## Angular hole burning and photoinduced dichroism

A glass whose absorbing centres point in all directions with equal probability has the same absorption coefficient for every polarisation. Linearly polarised light that bleaches the centres removes those aligned with its field fastest. It burns a hole in the distribution of orientations, and the glass becomes dichroic.

### Premises and conventions

1. Each centre has one linear transition dipole along a unit vector $\mathbf u$. The $N$ centres per volume are initially isotropic and bleach independently.
2. The bleaching light has a fixed linear polarisation $\mathbf p$ and photon energy $h\nu$. The angle between $\mathbf u$ and $\mathbf p$ is $\theta$, and $\mu=\cos\theta$.
3. A centre absorbs light of polarisation $\mathbf e$ with cross-section $\sigma_m(\mathbf e\cdot\mathbf u)^2$. An absorbed photon bleaches it with a yield $\eta$ that depends on neither orientation nor time.
4. A bleached centre does not absorb at the probe energy, which equals $h\nu$. The probe is too weak to bleach.
5. Centres keep their orientation until they are bleached. Two cases are treated: permanent bleaching, and immediate recovery with a random new orientation.

Let $n(\mu)$ be the density of absorbing centres per solid angle divided by its initial value. It depends on $\mu$ alone, because the bleaching rate is symmetric about $\mathbf p$, and it is even in $\mu$. An average over the sphere therefore reduces to $\int_0^1 d\mu$.

### Absorption for the two polarisations

The absorption coefficient for polarisation $\mathbf e$ is

$$\alpha_{\mathbf e}=N\sigma_m\left\langle n\,(\mathbf e\cdot\mathbf u)^2\right\rangle .$$

For $n=1$ the average of $(\mathbf e\cdot\mathbf u)^2$ is $\int_0^1\mu^2d\mu=1/3$. Hence the initial coefficient is $\alpha_0=N\bar\sigma$, with the orientation-averaged cross-section $\bar\sigma=\sigma_m/3$.

For a probe parallel to $\mathbf p$, $(\mathbf e\cdot\mathbf u)^2=\mu^2$. For a probe perpendicular to $\mathbf p$, $(\mathbf e\cdot\mathbf u)^2=\sin^2\theta\cos^2\varphi$, whose average over the azimuth $\varphi$ is $(1-\mu^2)/2$. Therefore

$$\frac{\alpha_\parallel}{\alpha_0}=3\int_0^1\mu^2n\,d\mu,\qquad
\frac{\alpha_\perp}{\alpha_0}=\frac32\int_0^1(1-\mu^2)\,n\,d\mu .$$

Adding the coefficients for three orthogonal polarisations gives the trace

$$\alpha_\parallel+2\alpha_\perp=3\alpha_0\int_0^1n\,d\mu ,$$

which measures the number of absorbing centres, whatever their orientations.

### Permanent bleaching

At local intensity $I(t)$ the density obeys

$$\frac{\partial n}{\partial t}=-\eta\sigma_m\mu^2\frac{I}{h\nu}\,n .$$

Define the dimensionless dose through the local fluence $\mathcal F=\int I\,dt$:

$$x=\frac{\eta\sigma_m\mathcal F}{h\nu}=\frac{3\eta\bar\sigma\mathcal F}{h\nu}.$$

Then $\partial n/\partial x=-\mu^2n$ with $n=1$ at $x=0$, so

$$n(\mu,x)=e^{-x\mu^2}.$$

This is the angular hole. Its floor, at $\mu=\pm1$, is $e^{-x}$, while centres perpendicular to $\mathbf p$ keep $n=1$.

Two integrals are needed. The substitution $v=\sqrt x\,\mu$ gives

$$J_0=\int_0^1e^{-x\mu^2}d\mu=\frac12\sqrt{\frac{\pi}{x}}\,\operatorname{erf}\sqrt x .$$

Since $\mu e^{-x\mu^2}=-\dfrac{1}{2x}\dfrac{d}{d\mu}e^{-x\mu^2}$, integration by parts gives

$$J_2=\int_0^1\mu^2e^{-x\mu^2}d\mu=\frac{J_0-e^{-x}}{2x}.$$

For every $x>0$ the two coefficients are thus

$$\frac{\alpha_\parallel}{\alpha_0}=3J_2,\qquad \frac{\alpha_\perp}{\alpha_0}=\frac32(J_0-J_2).$$

**Small dose.** For $t\ge0$, $0\le e^{-t}-1+t\le t^2/2$. Put $t=x\mu^2$, multiply by the weights and integrate. The first-order terms are

$$-3x\int_0^1\mu^4d\mu=-\frac{3x}{5},\qquad
-\frac{3x}{2}\int_0^1(\mu^2-\mu^4)d\mu=-\frac{x}{5},$$

and the upper bound supplies the remainders:

$$0\le\frac{\alpha_\parallel}{\alpha_0}-1+\frac{3x}{5}\le\frac{3x^2}{14},\qquad
0\le\frac{\alpha_\perp}{\alpha_0}-1+\frac{x}{5}\le\frac{3x^2}{70}.$$

The initial changes are therefore in the ratio $3:1$. The dichroism starts as $(\alpha_\perp-\alpha_\parallel)/\alpha_0=2x/5$, and the trace falls from $3\alpha_0$ as $3\alpha_0(1-x/3)$, both to first order.

**Large dose.** Extending $J_0$ to infinity adds

$$\int_1^\infty e^{-x\mu^2}d\mu\le\int_1^\infty\mu e^{-x\mu^2}d\mu=\frac{e^{-x}}{2x}.$$

Hence $J_0=\tfrac12\sqrt{\pi/x}$ and $J_2=\tfrac14\sqrt{\pi}\,x^{-3/2}$, up to terms of order $e^{-x}/x$. As $x\to\infty$,

$$\frac{\alpha_\parallel}{\alpha_0}\to\frac{3\sqrt\pi}{4}\,x^{-3/2},\qquad
\frac{\alpha_\perp}{\alpha_0}\to\frac{3\sqrt\pi}{4}\,x^{-1/2}\left(1-\frac1{2x}\right),$$

where the arrows denote asymptotic behaviour. The surviving centres lie in a belt $|\mu|\lesssim x^{-1/2}$ around the plane perpendicular to $\mathbf p$. The belt's width sets the power $x^{-1/2}$. The weight $\mu^2$ of a parallel probe contributes a further factor of order $1/x$, so that $\alpha_\parallel/\alpha_\perp\to1/x$ to leading order.

The passage to the large-dose limit of permanent bleaching appears when the closed forms of $\alpha_\parallel/\alpha_0$ and $\alpha_\perp/\alpha_0$ are plotted against $x$ together with their leading power laws. Both coefficients approach these laws from below, and the gap between them widens on the logarithmic scale because the parallel absorption falls more steeply.

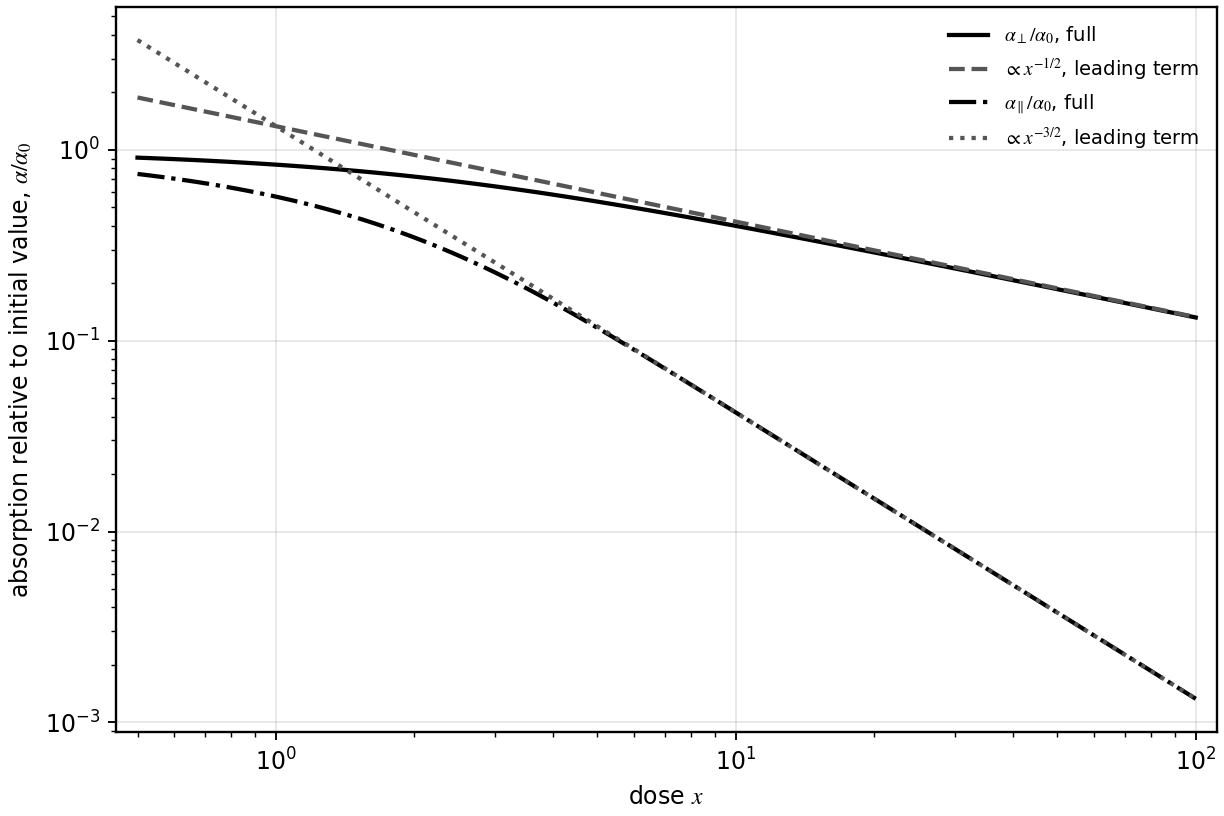

### Random reorientation

Now let every bleached centre immediately become an absorbing centre again, with an orientation drawn uniformly from the sphere. The loss at each $\mu$ is unchanged. The total loss per unit dose, averaged over the sphere, is returned equally to all directions:

$$\frac{\partial n}{\partial x}=-\mu^2n+\int_0^1\mu'^2n(\mu',x)\,d\mu' .$$

Integrating over $\mu$ from 0 to 1 cancels the two terms, so $\int_0^1n\,d\mu=1$ at every dose. The trace is conserved:

$$\alpha_\parallel+2\alpha_\perp=3\alpha_0 .$$

At $x=0$ the returned term is $1/3$, and to first order $n=1-x(\mu^2-\tfrac13)$. Inserting this in the two absorption integrals gives

$$\frac{\Delta\alpha_\parallel}{\alpha_0}=-3x\left(\frac15-\frac19\right)=-\frac{4x}{15},$$

$$\frac{\Delta\alpha_\perp}{\alpha_0}=-\frac{3x}{2}\left[\left(\frac13-\frac15\right)-\frac13\left(1-\frac13\right)\right]=+\frac{2x}{15}.$$

The isotropic return adds $x/3$ to both changes found for permanent bleaching. It therefore leaves the initial dichroism at $2x/5$. Within these two models, the initial dichroism cannot tell reorientation from loss, whereas the trace can. The sign of $\Delta\alpha_\perp$ also distinguishes them at small dose.

### Illustration: writing a Bragg grating in a germanium-doped oxide film

Consider a model germanium-doped silicon oxide film on a chip, containing Ge oxygen-deficient centres that satisfy the premises above. Two coherent beams of equal amplitude, both polarised along the same direction $\mathbf p$ in the film plane, write a Bragg grating. The photon energy is 5 eV. Reflections and attenuation within the film are excluded from the model.

The assumed centre parameters are an orientation-averaged cross-section $\bar\sigma=$ 2 × 10⁻¹⁷ cm², a bleaching yield $\eta=$ 0.01 and a density $N=$ 10¹⁹ cm⁻³. They give $\alpha_0=N\bar\sigma=$ 200 cm⁻¹.

For a phase difference $\phi$ between the beams, the intensity is proportional to $|1+e^{i\phi}|^2=2+2\cos\phi$. The fluence is thus $\mathcal F=\bar{\mathcal F}(1+\cos\phi)$, where $\bar{\mathcal F}$ is its average over a period. A dark fringe has $x=0$ and keeps $\alpha_0$ for both polarisations. A bright fringe receives $2\bar{\mathcal F}$, so its dose is

$$x_b=\frac{6\eta\bar\sigma\bar{\mathcal F}}{h\nu}.$$

For permanent bleaching, the closed forms give the following values in a bright fringe after a short and a long exposure.

| Quantity | Short exposure | Long exposure |
|---|---:|---:|
| $\bar{\mathcal F}$ (J/cm²) | 0.03 | 6 |
| $x_b$ | 0.0449 | 8.99 |
| $\alpha_\parallel/\alpha_0$ | 0.973 | 0.0493 |
| $\alpha_\perp/\alpha_0$ | 0.991 | 0.419 |
| $\alpha_\parallel$ (cm⁻¹) | 195 | 9.86 |
| $\alpha_\perp$ (cm⁻¹) | 198 | 83.7 |

After the short exposure, the ratio of the parallel to the perpendicular decrease is 2.98, close to the initial value 3. After the long exposure, $\alpha_\perp/\alpha_\parallel$ is 8.49: the bright fringes have lost most of their parallel absorption but retain a larger perpendicular part.

If the centres instead reorient at random, the first-order result for the short exposure is a parallel decrease of 0.012 $\alpha_0$ and a perpendicular increase of 0.0060 $\alpha_0$. The grating then has opposite signs of absorption contrast for the two polarisations, while the trace is the same in bright and dark fringes.